\section*{Rate ratio from a single contrast curve in an absorbing film}

\textbf{Student:} A contrast curve gives the depth removed after one development time, plotted against dose. In an absorbing resist the developer meets a different dose at every depth, so each point of the curve mixes many rates. How can such a curve yield a ratio of two definite rates?

\textbf{Lecturer:} Through its slope. Let $E$ be the dose just beneath the film surface, $z$ the depth measured downward, $\alpha$ the absorption coefficient to base $e$, and $R$ the development rate as a function of local dose. If $z(E)$ is the depth removed at a fixed time $t$, the claim is
\begin{equation}
\frac{R\!\left(E e^{-\alpha z(E)}\right)}{R(E)} = 1-\alpha\,\frac{dz}{d\ln E}.
\label{eq:claim}
\end{equation}
The numerator is the rate at the front where development stopped. The denominator is the rate at the original surface.

\textbf{Student:} Which premises does that need?

\textbf{Lecturer:} Five. The exposure is uniform across the film and at normal incidence. The substrate is matched: its complex refractive index equals that of the resist, so no wave returns from the interface and the local dose is $Ee^{-\alpha z}$. The coefficient $\alpha$ stays constant during exposure. The rate is positive and depends on local dose alone, with no separate dependence on depth or time. Finally, the front has not reached the substrate, so $z<d$ for a film of thickness $d$.

\textbf{Student:} Before any general proof, I want a case in which I can see every rate.

\textbf{Lecturer:} Then give the rate as few values as possible. With one value, the depth is the same at every dose, and both sides of (\ref{eq:claim}) equal 1. The smallest model with a ratio different from 1 has two levels:
\begin{equation}
R(\text{dose})=
\begin{cases}
R_s, & \text{dose}<E_t,\\
R_f, & \text{dose}>E_t,
\end{cases}
\qquad r=\frac{R_s}{R_f}<1 .
\label{eq:two}
\end{equation}
Here $s$ stands for slow, $f$ for fast, and $E_t$ is a threshold dose.

\textbf{Student:} If $E$ exceeds $E_t$, the top of the film is fast and the rest is slow. The boundary lies where the local dose equals $E_t$.

\textbf{Lecturer:} Yes, and solving $Ee^{-\alpha b}=E_t$ gives its depth,
\begin{equation}
b=\frac{1}{\alpha}\ln\frac{E}{E_t}.
\label{eq:b}
\end{equation}
The front needs the time $b/R_f$ to reach the boundary. If that is less than $t$, the remaining time is spent in slow material, and
\begin{equation}
z=b+R_s\left(t-\frac{b}{R_f}\right)=R_s t+(1-r)\,b .
\label{eq:z}
\end{equation}

\textbf{Student:} So the dose enters through $b$, and $b$ is linear in $\ln E$. The contrast curve is a straight line there.

\textbf{Lecturer:} Differentiate it:
\begin{equation}
\frac{dz}{d\ln E}=\frac{1-r}{\alpha},
\qquad
1-\alpha\frac{dz}{d\ln E}=r=\frac{R_s}{R_f}.
\label{eq:slope}
\end{equation}
The surface dose lies in the fast level and the front dose in the slow level. The left side of (\ref{eq:claim}) is therefore also $R_s/R_f$. The two sides agree without approximation.

\textbf{Student:} What happens outside that range of dose?

\textbf{Lecturer:} Below the threshold the whole film is slow, so $z=R_st$. At a dose so high that $b>R_ft$, the front is still in fast material at the end, so $z=R_ft$. Both depths are independent of dose. Provided the film has not cleared, the model has these three cases:

\begin{center}
\begin{tabular}{lllcc}
Dose & Surface & Front & $\alpha\,dz/d\ln E$ & Rate ratio\\
\hline
$E<E_t$ & slow & slow & $0$ & $1$\\
$E_t<E<E_te^{\alpha R_ft}$ & fast & slow & $1-r$ & $r$\\
$E>E_te^{\alpha R_ft}$ & fast & fast & $0$ & $1$
\end{tabular}
\end{center}

In every row the last two entries add up to 1, which is (\ref{eq:claim}). At the two doses separating the rows the curve has a kink, so the derivative is undefined there.

\textbf{Student:} Put numbers in, please.

\textbf{Lecturer:} Take a model resist exposed at 193 nm, with film thickness 200 nm and development time 30 s. The assumed parameters are $\alpha=$ 0.005 nm$^{-1}$, $R_s=$ 0.5 nm/s, $R_f=$ 10 nm/s and $E_t=$ 100 J/m$^2$. From $\alpha=4\pi\kappa/\lambda$, the extinction coefficient is $\kappa=$ 0.0768, and the matched substrate has the same value. The depths below follow from the model:

\begin{center}
\begin{tabular}{cccc}
$E$ (J/m$^2$) & $b$ (nm) & $z$ (nm) & Front dose (J/m$^2$)\\
\hline
80 & none & 15 & 74.2\\
150 & 81.1 & 92.0 & 94.7\\
200 & 139 & 147 & 96.0
\end{tabular}
\end{center}

\textbf{Student:} In the last two rows the surface dose is above the threshold and the front dose is below it. So both points belong to the sloping line.

\textbf{Lecturer:} Hence their chord is the tangent. Its slope is 190 nm per unit of $\ln E$, and $1-\alpha\,dz/d\ln E$ is 0.0500. The ratio $R_s/R_f$ computed directly from the assumed rates is 0.0500.

\textbf{Student:} You put $r$ in and got $r$ out. What would I learn if I had the three depths and did not know the rates?

\textbf{Lecturer:} Suppose you know $\alpha$, $t$ and that the film has two levels. The two upper doses give $r$ from their chord. The lowest dose lies on the slow plateau, so $R_s=z/t=$ 0.500 nm/s. Dividing by $r$ gives $R_f=$ 10 nm/s. The fast rate has been found without a second development time and without a plateau at $z=R_ft$.

\textbf{Student:} Could I not have waited for that plateau?

\textbf{Lecturer:} Not with this film. The plateau would lie at $R_ft=$ 300 nm, which exceeds the film thickness. The film clears first. Setting $z=d$ in (\ref{eq:z}) gives the dose to clear,
\begin{equation}
E_c=E_t\exp\!\left[\frac{\alpha(d-R_st)}{1-r}\right],
\label{eq:clear}
\end{equation}
which is 265 J/m$^2$ here.

The film of 200 nm and a film too thick to clear have the same contrast curve up to $E_c$, but above it the first stays at $z=d$ while the second climbs on to the plateau at $z=R_ft$. The depth removed is plotted against $\ln(E/E_t)$, with $\alpha=$ 0.005 nm$^{-1}$, $t=$ 30 s, $R_s=$ 0.5 nm/s and $R_f=$ 10 nm/s for both films. The thick film reaches its plateau at $\ln(E/E_t)=\alpha R_ft=$ 1.5, whereas the thinner one clears at $\ln(E_c/E_t)=$ 0.974.

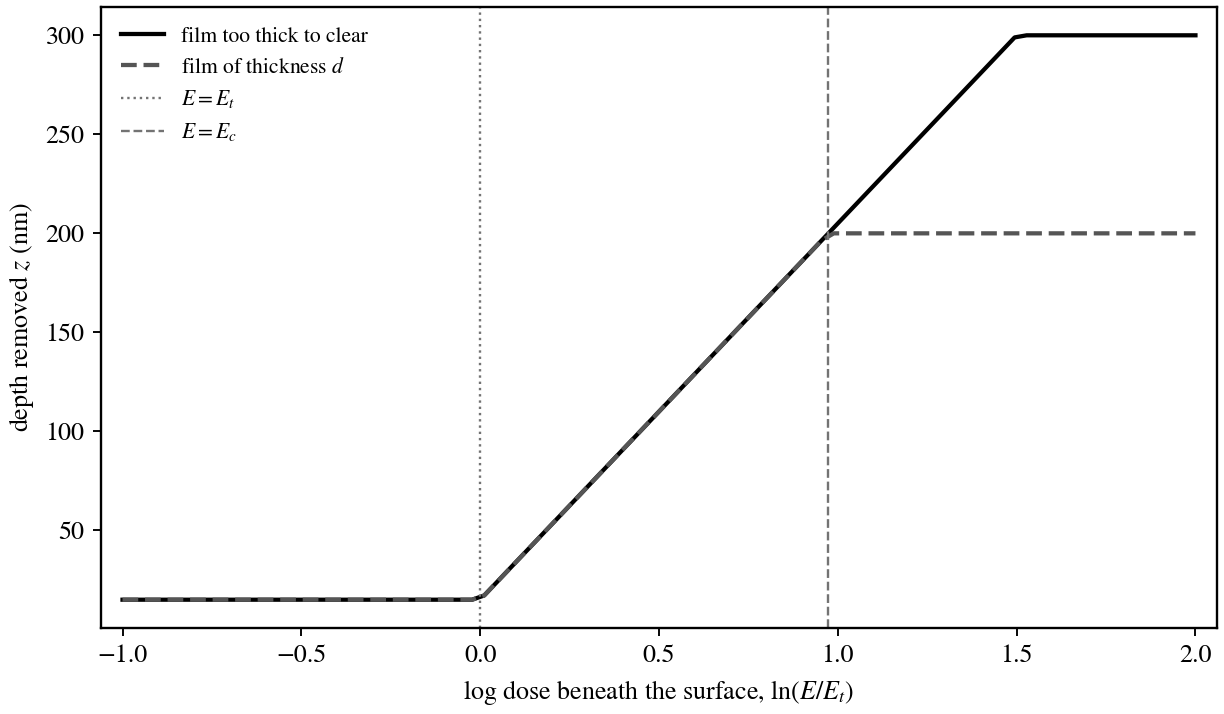

\textbf{Student:} I still suspect the step. A rate with two values makes the curve straight. Why should a rate that varies smoothly obey the same relation?

\textbf{Lecturer:} Write the development time as a sum of transit times. A layer of thickness $dz'$ at depth $z'$ takes $dz'/R$ to dissolve, so
\begin{equation}
t=\int_0^{z}\frac{dz'}{R\!\left(Ee^{-\alpha z'}\right)} .
\label{eq:time}
\end{equation}
Now use the logarithm of the local dose as the variable, $u=\ln E-\alpha z'$, where doses inside logarithms are divided by a fixed reference dose. Let $\rho(u)$ denote the rate at the local dose whose logarithm is $u$. Since $dz'=-du/\alpha$, exchanging the limits gives
\begin{equation}
\alpha t=\int_{\ln E-\alpha z}^{\ln E}\frac{du}{\rho(u)} .
\label{eq:window}
\end{equation}

\textbf{Student:} So development covers a window on the axis of log dose. The upper edge is the surface, the lower edge is the front, and the width is $\alpha z$.

\textbf{Lecturer:} And the integral of $1/\rho$ over the window is fixed by the clock. Change $\ln E$ at constant $t$. The upper edge moves by $d\ln E$ and the lower edge by $d\ln E-\alpha\,dz$. The integrand itself does not change, because $\rho$ depends on $u$ alone. Differentiating (\ref{eq:window}) therefore gives
\begin{equation}
0=\frac{1}{\rho(\ln E)}
-\frac{1-\alpha\,dz/d\ln E}{\rho(\ln E-\alpha z)} .
\label{eq:balance}
\end{equation}
Multiply by $\rho(\ln E-\alpha z)$ and you have (\ref{eq:claim}).

\textbf{Student:} You assumed that $dz/d\ln E$ exists.

\textbf{Lecturer:} It exists if $\rho$ is positive and continuous near both edges and $1/\rho$ is integrable across the window. The derivative of the integral with respect to $z$ is then $\alpha/\rho(\ln E-\alpha z)$, which is positive, and the implicit function theorem supplies a differentiable $z(E)$.

\textbf{Student:} The two-level rate is discontinuous, though.

\textbf{Lecturer:} Its jump lies inside the window on the sloping line. The material on either side of the jump contributes to the integral, but the derivative contains the values at the edges. The kinks occur when an edge crosses the jump: the upper edge at $E=E_t$, the lower edge at $E=E_te^{\alpha R_ft}$. That is how the small model and the general statement fit together.

\textbf{Student:} Show me one smooth rate worked through to the end, so that I can test the edges myself.

\textbf{Lecturer:} Take $R=R_0+kE'$ for local dose $E'$, with positive constants $R_0$ and $k$. Define $q=kE/R_0$ and $g=e^{\alpha R_0t}$. The integral (\ref{eq:time}) becomes
\begin{equation}
t=\frac{1}{\alpha R_0}\ln\frac{e^{\alpha z}+q}{1+q},
\qquad
z=\frac{1}{\alpha}\ln\left[g+q(g-1)\right].
\label{eq:smooth}
\end{equation}

\textbf{Student:} Since $q$ is proportional to $E$, I have $dq/d\ln E=q$. Then
\begin{equation}
1-\alpha\frac{dz}{d\ln E}
=1-\frac{q(g-1)}{g+q(g-1)}
=\frac{g}{g+q(g-1)} .
\label{eq:smoothslope}
\end{equation}

\textbf{Lecturer:} Now calculate the rates independently. Equation (\ref{eq:smooth}) gives $e^{-\alpha z}=1/[g+q(g-1)]$, so
\begin{equation}
\frac{R(Ee^{-\alpha z})}{R(E)}
=\frac{1+qe^{-\alpha z}}{1+q}
=\frac{g+q(g-1)+q}{(1+q)\,[g+q(g-1)]}
=\frac{g}{g+q(g-1)} .
\label{eq:smoothratio}
\end{equation}
The last step uses $g+q(g-1)+q=g(1+q)$. For the same $\alpha$ and $t$, with $R_0$ set equal to the earlier $R_s$ and an assumed $q=$ 8, the depth is 106 nm and the ratio is 0.634.

\textbf{Student:} My plots use $\log_{10}E$. Does the relation survive if I insert the slope from that axis?

\textbf{Lecturer:} Not without a factor. Because $\ln E=\ln 10\,\log_{10}E$, the relation reads
\begin{equation}
\frac{R(Ee^{-\alpha z})}{R(E)}
=1-\frac{\alpha}{\ln 10}\frac{dz}{d\log_{10}E}.
\label{eq:decade}
\end{equation}
In the two-level example the slope is 437 nm per decade. Inserting this in (\ref{eq:claim}) without dividing by $\ln 10$ would give −1.19, and a ratio of two positive rates cannot be negative.

\textbf{Student:} That suggests a bound. A positive ratio on the left means that the slope cannot reach $1/\alpha$.

\textbf{Lecturer:} Correct. Define the contrast before clearing as the slope of the fractional depth removed. Then
\begin{equation}
\gamma=\frac{1}{d}\frac{dz}{d\log_{10}E}<\frac{\ln 10}{\alpha d}.
\label{eq:bound}
\end{equation}
For the two-level film the bound is 2.30, and the sloping line has $\gamma=$ 2.19. Lowering $R_s/R_f$ toward zero brings the slope toward the bound, as (\ref{eq:slope}) shows.

\textbf{Student:} Then a small rate ratio is a small difference between 1 and a number close to 1. An error in $\alpha$ should hurt.

\textbf{Lecturer:} Let the value of $\alpha$ used in the analysis be too large by a fraction $\epsilon$, while the measured slope stays the same. The inferred ratio is
\begin{equation}
r'=1-(1+\epsilon)(1-r)=r-\epsilon(1-r),
\qquad
\frac{r-r'}{r}=\epsilon\,\frac{1-r}{r}.
\label{eq:error}
\end{equation}
With $\alpha$ overstated by 1 percent, the two-level ratio comes out as 0.0405 in place of 0.0500. It is too low by 19 percent.

\textbf{Student:} And an error in dose? My exposure tool reports the incident dose, while $E$ is the dose beneath the surface.

\textbf{Lecturer:} If the transmitted fraction is the same for all exposures, $\ln E$ shifts by a constant. The slope at a given exposure is unchanged, and so is the ratio. The dose labels attached to the two rates must still be multiplied by the transmitted fraction.

\textbf{Student:} What if the exposed resist dissolves more slowly than the unexposed resist?

\textbf{Lecturer:} Equation (\ref{eq:balance}) never used the sign of the change. If the rate falls with dose, the front is faster than the surface, the ratio exceeds 1, and $dz/d\ln E$ is negative. The bound (\ref{eq:bound}) still holds, because a negative slope lies below a positive number.

\textbf{Student:} One last objection. After clearing, the depth removed stays at $d$, so the slope is zero. Does the relation then tell me that the rates at top and bottom are equal?

\textbf{Lecturer:} It tells you nothing then, because (\ref{eq:time}) no longer holds with $z=d$ and the full time $t$: the front arrived earlier. Try 268 J/m$^2$ in the two-level film. This is above the dose to clear, so the plotted slope is zero and the right side of (\ref{eq:claim}) is 1. The dose at the bottom was 98.6 J/m$^2$, still below the threshold. The true ratio of bottom rate to surface rate is therefore $R_s/R_f=$ 0.0500.

\textbf{Student:} So I take the slope at a dose where resist remains, and assign the ratio to the pair of doses $Ee^{-\alpha z}$ and $E$.

\textbf{Lecturer:} For the exposure at 200 J/m$^2$, that pair is 96.0 and 200 J/m$^2$, and the rate at the first is 0.0500 times the rate at the second.